Turning an easy axis by ninety degrees with a piezoelectric field

An electric field E across a piezoelectric substrate strains a magnetic film bonded to it. Let the film be thin, isotropic and perfectly strained, with an in-plane anisotropy energy density K > 0 that favours a principal strain axis. Its easy axis then turns by 90° at

|E_c| = 2(1 + ν)K/(3|λ_s| Y |d₃₁ − d₃₂|),  (1)

for the field sign that opposes K. Here λ_s is the saturation magnetostriction, Y Young's modulus and ν Poisson's ratio of the film. A two-by-two matrix reproduces this result.

The model

Take one uniform magnetization confined to the film plane, m = (cos φ, sin φ, 0). The field points along the normal z. The substrate responds linearly and imposes the strains

ε_xx = d₃₁E, ε_yy = d₃₂E, ε_xy = 0.

A free film would adopt the traceless strain ε⁰ = (3/2)λ_s(mmᵀ − I/3), with I the unit matrix. The bonded film therefore stores the energy density

w = G tr[(ε − ε⁰)²] + (Λ/2)(tr ε)²,

where G = Y/[2(1 + ν)] and Λ = Yν/[(1 + ν)(1 − 2ν)].

The top surface is free, so the remaining strains minimize w:

ε_xz = ε_yz = 0, ε_zz = −[Gλ_s + Λ(ε_xx + ε_yy)]/(2·G + Λ).

Neither these strains nor tr[(ε⁰)²] = 3λ_s²/2 depend on φ. The cross term −2·G tr(εε⁰) leaves

w = constant + κE sin²φ, κ = 3λ_sY(d₃₁ − d₃₂)/[2(1 + ν)].

Add the anisotropy K sin²(φ − β), whose easy axis lies at angle β from x. With r = −κE/K, the total is a constant plus K mᵀAm, where m now has two components and

A₁₁ = sin²β, A₂₂ = cos²β − r, A₁₂ = A₂₁ = −sin β cos β.

The eigenvector with the lower eigenvalue is the easy axis. K times the eigenvalue gap is the in-plane barrier Δ per volume between m and −m.

Aligned axes

For β = 0 the eigenvalues are 0 along x and 1 − r along y, so Δ = K|1 − r|. They cross at r = 1, where the easy axis jumps from x to y. Hence

E_c = −K/κ,

whose magnitude is (1), and r = E/E_c. The opposite field sign raises the barrier. Since m and −m have equal energy, the field selects an axis without selecting a direction along it.

Misaligned axes

For 0 < β < 90°, diagonalization gives

Δ = K√[(cos 2β − r)² + sin²2β], cos 2φ = K(cos 2β − r)/Δ,

with the easy angle φ between 0 and 90°. The barrier has a minimum K sin 2β at r = cos 2β. As r increases from 0, the axis rotates continuously from β toward y and turns by less than 90°. The jump in (1) thus requires alignment.

Diagonalizing A gives the easy angle φ as a function of r = E/E_c, plotted here for aligned axes and for assumed misalignments β of 2°, 10° and 30°. The aligned axis jumps at r = 1, while misalignment rounds the step into a rotation that spreads over a wider range of field as β grows. Each misaligned curve passes through φ = 45° at r = cos 2β, where its barrier is lowest.

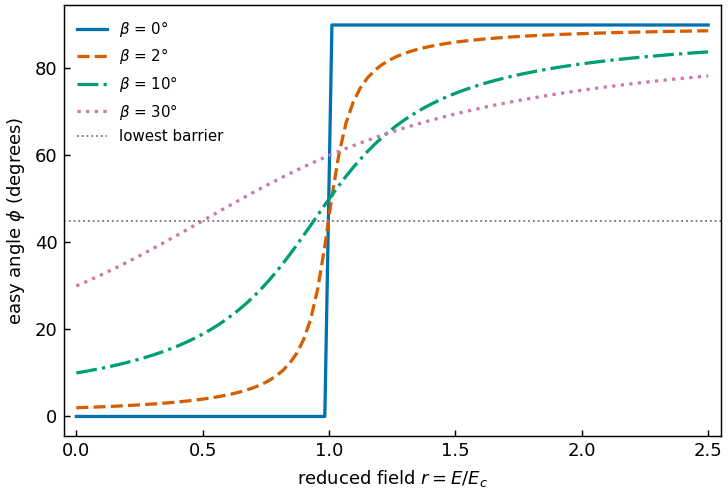

Numbers

Consider a model memory layer of the CoFeB on (011) PMN-PT kind. All parameters are assumed, and the results are the model's: K = 2 kJ/m³, λ_s = 3 × 10⁻⁵, Y = 160 GPa, ν = 0.3, d₃₁ = −1500 pm/V, d₃₂ = 500 pm/V and substrate thickness 0.5 mm.

Equation (1) gives 0.181 MV/m, or 90.3 V across the substrate. Numerically equating the full energies along x and y gives E = 0.181 MV/m, in agreement. This positive field compresses x and stretches y.

The table compares β = 0 with an assumed misalignment of 10°.

r | φ, aligned | Δ, aligned (kJ/m³) | φ, misaligned | Δ, misaligned (kJ/m³)
1/2 | 0° | 1 | 18.9° | 1.11
1 | undefined | 0 | 50.0° | 0.695
2 | 90° | 2 | 81.1° | 2.23